# Interferometric two-pulse correlation in two-photon photoemission: the ratios 8:1, 3:1 and 2:1

Two identical, collinear laser pulses separated by a delay $\tau$ strike a metal surface, and the two-photon photoemission yield is recorded against $\tau$. Three numbers characterise the trace: a peak-to-background ratio of 8:1, a phase average of 3:1, and 2:1 once the coherent term is removed. Their derivation also shows which relaxation time governs each part of the wings.

## 1. Premises and conventions

- **Field.** The positive-frequency part of one pulse is $A(t)e^{-i\omega t}$, with a real envelope $A$. The second pulse is an identical copy delayed by $\tau\ge 0$, with the same polarisation. Since $A(t-\tau)e^{-i\omega(t-\tau)}=A(t-\tau)e^{i\omega\tau}e^{-i\omega t}$, the total envelope is
$$a(t)=A(t)+A(t-\tau)\,e^{i\varphi},\qquad \varphi=\omega\tau .$$
- **Levels.** A ladder has an occupied level 0, an empty level 1 and a final level 2 above the vacuum level. Both steps are resonant with $\hbar\omega$, and the rotating-wave approximation is used.
- **Coupling.** In the rotating frame
$$H'=-\hbar a\,\big(g_1|1\rangle\langle 0|+g_2|2\rangle\langle 1|\big)+\text{h.c.},$$
with real constants $g_1,g_2$ that contain the transition dipoles.
- **Relaxation.** The population of level 1 decays with $T_1$. The coherence between levels $n$ and $m$ decays with $T_2^{(nm)}$. Every electron that reaches level 2 is counted, and level 1 is fed by the light alone.
- **Weak field.** The yield $Y$ is the final population $\rho_{22}$ in the lowest order in the field that gives a signal.
- **Normalisation.** $S=Y/(2Y_1)$, where $Y_1$ is the yield of one pulse alone. The background at long delay is therefore $S=1$.
- **Phase average.** This is the mean over $\varphi$ from 0 to $2\pi$ with the envelopes held fixed.

## 2. The Bloch equations, order by order

The equation of motion is $\dot\rho=-(i/\hbar)[H',\rho]$ plus relaxation. Before the pulses $\rho_{00}=1$ and all other elements vanish. Keeping the lowest order for each element gives

$$\dot\rho_{10}=ig_1a-\rho_{10}/T_2^{(01)}$$
$$\dot\rho_{20}=ig_2a\,\rho_{10}-\rho_{20}/T_2^{(02)}$$
$$\dot\rho_{11}=ig_1(a\rho_{01}-a^*\rho_{10})-\rho_{11}/T_1$$
$$\dot\rho_{21}=i(g_2a\,\rho_{11}-g_1a^*\rho_{20})-\rho_{21}/T_2^{(12)}$$
$$\dot\rho_{22}=ig_2(a\rho_{12}-a^*\rho_{21})$$

Read the chain from the top. $\rho_{10}$ contains one factor $a$, and $\rho_{20}$ contains two. $\rho_{11}$ contains one $a$ and one $a^*$, and $\rho_{21}$ contains two $a$ and one $a^*$. Hence $\rho_{22}$ contains **two factors $a$ and two factors $a^*$**, taken at various times. The yield is of fourth order in the field, or second order in intensity.

Each factor $a$ supplies either 1 or $e^{i\varphi}$, and each $a^*$ supplies either 1 or $e^{-i\varphi}$. The product can carry the phases $0,\pm\varphi,\pm2\varphi$ and no others. The trace therefore has components at $0$, $\omega$ and $2\omega$ along the delay axis.

## 3. The ratios 8:1 and 3:1

Let the envelopes coincide but keep the phase $\varphi$. Then $a(t)=(1+e^{i\varphi})A(t)$, and the factor in brackets leaves every time integral. With two factors $a$ and two $a^*$,

$$S=\tfrac12\,|1+e^{i\varphi}|^4=\tfrac12(2+2\cos\varphi)^2=3+4\cos\varphi+\cos2\varphi .$$

At zero delay $\varphi=0$ and $S=3+4+1=8$. This is the ratio **8:1**. In words, twice the field gives 16 times the yield of one pulse, while the background is twice that yield.

The phase average removes both cosines and leaves $S=3$, the ratio **3:1**. Neither ratio depends on the relaxation times, because the response integrals cancelled.

## 4. Wings: four relaxation times

Now let the first pulse end before the second begins. In the gap $a=0$, the source terms vanish, and each element of $\rho$ decays independently. Define $T_{nm}$ as $T_1$ for $n=m=1$, as $T_2^{(nm)}$ for $n\ne m$, and as infinite for $n=m=0$ and $n=m=2$.

An element $\rho_{nm}$ made by pulse 1 has used $n$ factors $a$ and $m$ factors $a^*$. Pulse 2 must supply the remaining $2-n$ and $2-m$, which gives the phase factor $e^{i(m-n)\varphi}$. Since the equations are linear in $\rho$,

$$Y=\sum_{n,m=0}^{2}W_{nm}\,e^{i(m-n)\varphi}\,e^{-\tau/T_{nm}},$$

where the weights $W_{nm}$ depend on the pulse shape and the relaxation times but not on $\tau$. This assigns each decay time to a frequency:

| Element in the gap | Delay frequency | Decay time |
|---|---|---|
| $\rho_{11}$ | $0$ | $T_1$ |
| $\rho_{10}$ | $\omega$ | $T_2^{(01)}$ |
| $\rho_{21}$ | $\omega$ | $T_2^{(12)}$ |
| $\rho_{20}$ | $2\omega$ | $T_2^{(02)}$ |

**Weights for short pulses.** Take the limit of pulses much shorter than every relaxation time. Relaxation during a pulse then drops out, and each pulse acts as a unitary evolution. With the area $\theta=\int A\,dt$, pulse 1 produces the amplitudes

$$c_0=1,\qquad c_1=ig_1\theta,\qquad c_2=-\tfrac12g_1g_2\theta^2 .$$

The factor $\tfrac12$ comes from time ordering: $\int dt\,A(t)\int_{-\infty}^{t}dt'A(t')=\theta^2/2$. Pulse 2 carries level $n$ to level 2 with the amplitudes

$$d_0=-\tfrac12g_1g_2\theta^2e^{2i\varphi},\qquad d_1=ig_2\theta e^{i\varphi},\qquad d_2=1 .$$

The products are
$$d_nc_n=-\tfrac12g_1g_2\theta^2\binom2n e^{i(2-n)\varphi}.$$

One pulse alone yields $Y_1=(g_1g_2\theta^2/2)^2$. Summing $d_nc_n(d_mc_m)^*e^{-\tau/T_{nm}}$ and dividing by $2Y_1$ gives

$$S=1+2e^{-\tau/T_1}+2\cos\varphi\left[e^{-\tau/T_2^{(01)}}+e^{-\tau/T_2^{(12)}}\right]+\cos2\varphi\;e^{-\tau/T_2^{(02)}} .$$

For $\tau\to0$ this returns $1+2+4+1=8$. In this limit the phase-averaged wing is $1+2e^{-\tau/T_1}$, which extrapolates to 3.

## 5. Fast dephasing: where 2:1 comes from

Take the opposite limit, in which all three $T_2^{(nm)}$ are much shorter than the pulse and than $T_1$. Each coherence then follows its source:

$$\rho_{10}=ig_1T_2^{(01)}a,\qquad \rho_{20}=-g_1g_2T_2^{(01)}T_2^{(02)}a^2 .$$

Inserting these in the remaining equations gives

$$\dot\rho_{11}=2g_1^2T_2^{(01)}|a|^2-\rho_{11}/T_1,$$
$$\dot\rho_{22}=2g_2^2T_2^{(12)}|a|^2\rho_{11}+2g_1^2g_2^2T_2^{(01)}T_2^{(02)}T_2^{(12)}|a|^4 .$$

The last term has an additional factor $T_2^{(02)}$ compared with the first, so its relative share of the yield vanishes as $T_2^{(02)}\to0$. What remains is sequential excitation:

$$Y\propto\int dt\int_{-\infty}^{t}dt'\,|a(t)|^2|a(t')|^2e^{-(t-t')/T_1}=\tfrac12\big\langle|a|^2,|a|^2\big\rangle .$$

Here $\langle f,k\rangle=\iint f(t)k(t')e^{-|t-t'|/T_1}dt\,dt'$. The factor $\tfrac12$ arises because the integrand is symmetric in $t$ and $t'$.

Write $I_1=A(t)^2$, $I_2=A(t-\tau)^2$ and $X=A(t)A(t-\tau)$, so that $|a|^2=I_1+I_2+2X\cos\varphi$. With $J_0=\langle I_1,I_1\rangle=\langle I_2,I_2\rangle$, expand and divide by the background $2J_0$:

$$S=1+P+4Q\cos\varphi+C\,(1+\cos2\varphi),$$
$$P=\frac{\langle I_1,I_2\rangle}{J_0},\qquad Q=\frac{\langle I_1+I_2,X\rangle}{2J_0},\qquad C=\frac{\langle X,X\rangle}{J_0}.$$

The phase average is $1+P+C$. Its two delay-dependent parts have different origins:

- $P$ is the **population term**: one pulse fills level 1 and the other empties it.
- $C$ is the **coherent term**: it stems from the interference $X$ of the two fields and vanishes when the pulses no longer overlap.

At zero delay $P=Q=C=1$. The phase average is $1+1+1=3$, and without the coherent term it is $1+1=2$. This is the ratio **2:1**.

## 6. Closed form for Gaussian pulses

Let $A(t)^2\propto e^{-t^2/w^2}$. The full width at half maximum of the intensity is $t_p=2w\sqrt{\ln2}$.

**Coherent term.** Completing the square gives $X=e^{-\tau^2/4w^2}A(t-\tau/2)^2$, which is a single-pulse intensity, shifted and reduced. Hence

$$C=e^{-\tau^2/2w^2}.$$

**Population term.** The intensity autocorrelation is proportional to $e^{-u^2/2w^2}$ for a shift $u$. With $t'=t+s$,

$$P(\tau)=\frac{\int e^{-(s-\tau)^2/2w^2}e^{-|s|/T_1}ds}{\int e^{-s^2/2w^2}e^{-|s|/T_1}ds}.$$

Set $x=\tau/w$ and $r=w/T_1$. Splitting the integrals at $s=0$ and completing the square on each side gives

$$P=\frac{e^{-rx}\,\mathrm{erfc}\frac{r-x}{\sqrt2}+e^{rx}\,\mathrm{erfc}\frac{r+x}{\sqrt2}}{2\,\mathrm{erfc}\frac{r}{\sqrt2}} .$$

**Fringe term at $\omega$.** $X$ is centred at $\tau/2$, so it is separated by $\tau/2$ from each pulse. Therefore $Q=\sqrt{C}\,P(\tau/2)$.

The complete trace is

$$S=1+P(\tau)+4\sqrt{C}\,P(\tau/2)\cos\varphi+C\,(1+\cos2\varphi).$$

For $\tau\gg w$ and $\tau\gg w^2/T_1$ the first complementary error function tends to 2 and the second term drops out. The wing becomes

$$S\to1+\frac{e^{-\tau/T_1}}{\mathrm{erfc}(r/\sqrt2)} .$$

Its extrapolation to $\tau=0$ lies above 2 for any finite $r>0$, because there $\mathrm{erfc}(r/\sqrt2)<1$. It tends to 2 for $w\ll T_1$. Compare the short-pulse limit of Section 4, where the wing extrapolates to 3: the intercept depends on how dephasing compares with pulse length, while the decay time is $T_1$ in both cases.

## 7. Numerical illustration: a caesium-covered Cu(111) surface

Consider a model of caesium atoms on the (111) face of a copper wiring film. The resonant three-level ladder and the fast-dephasing limit are assumed, as is a lifetime $T_1=$ 40 fs. The photon energy is 3 eV and the pulse width is $t_p=$ 15 fs. The numbers below belong to this model.

**Step 1: scales.** The Gaussian parameter is $w=t_p/(2\sqrt{\ln2})=$ 9.01 fs, so $r=w/T_1=$ 0.225. One optical period is $h/(\hbar\omega)=$ 1.38 fs.

**Step 2: a fringe near the centre.** Ten periods from zero delay, at $\tau=$ 13.8 fs, $\cos\varphi=\cos2\varphi=1$. The closed form gives $S=$ 4.60, compared with 8 at zero delay.

**Step 3: the phase average.**

| $\tau$ (fs) | Population term $P$ | Coherent term $C$ | Phase average $1+P+C$ |
|---|---|---|---|
| 0 | 1 | 1 | 3 |
| 13.8 | 0.847 | 0.310 | 2.157 |
| 60 | 0.272 | 2.33 × 10⁻¹⁰ | 1.272 |
| 100 | 0.0999 | 1.74 × 10⁻²⁷ | 1.100 |

**Step 4: reading the lifetime.** Subtract the background 1 from the last two phase averages and take the logarithm of their ratio:

$$T_1=\frac{\tau_b-\tau_a}{\ln\left[(S_a-1)/(S_b-1)\right]} .$$

With $\tau_a=$ 60 fs and $\tau_b=$ 100 fs this returns 40.0 fs, the assumed lifetime. Extended back to zero delay, the same exponential meets the axis at $S=$ 2.22. The phase average itself rises to 3 there, of which the coherent term contributes 1; removing that term leaves the ratio 2:1.

The fringe maxima ($\cos\varphi=1$), the phase average $1+P+C$ and the population part $1+P$ start at 8, 3 and 2 times the background, and merge into a single wing once the pulses no longer overlap. They are plotted against the delay for $t_p=$ 15 fs and $T_1=$ 40 fs.

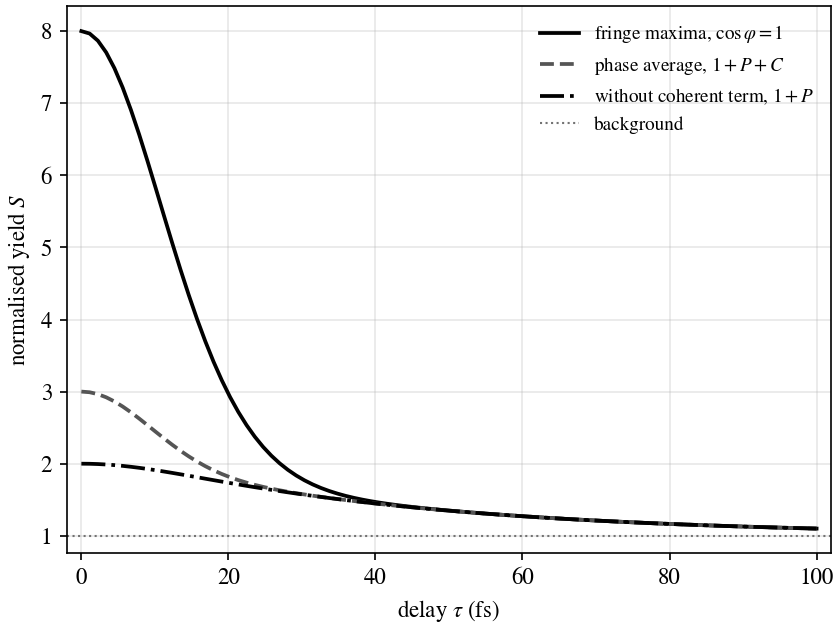

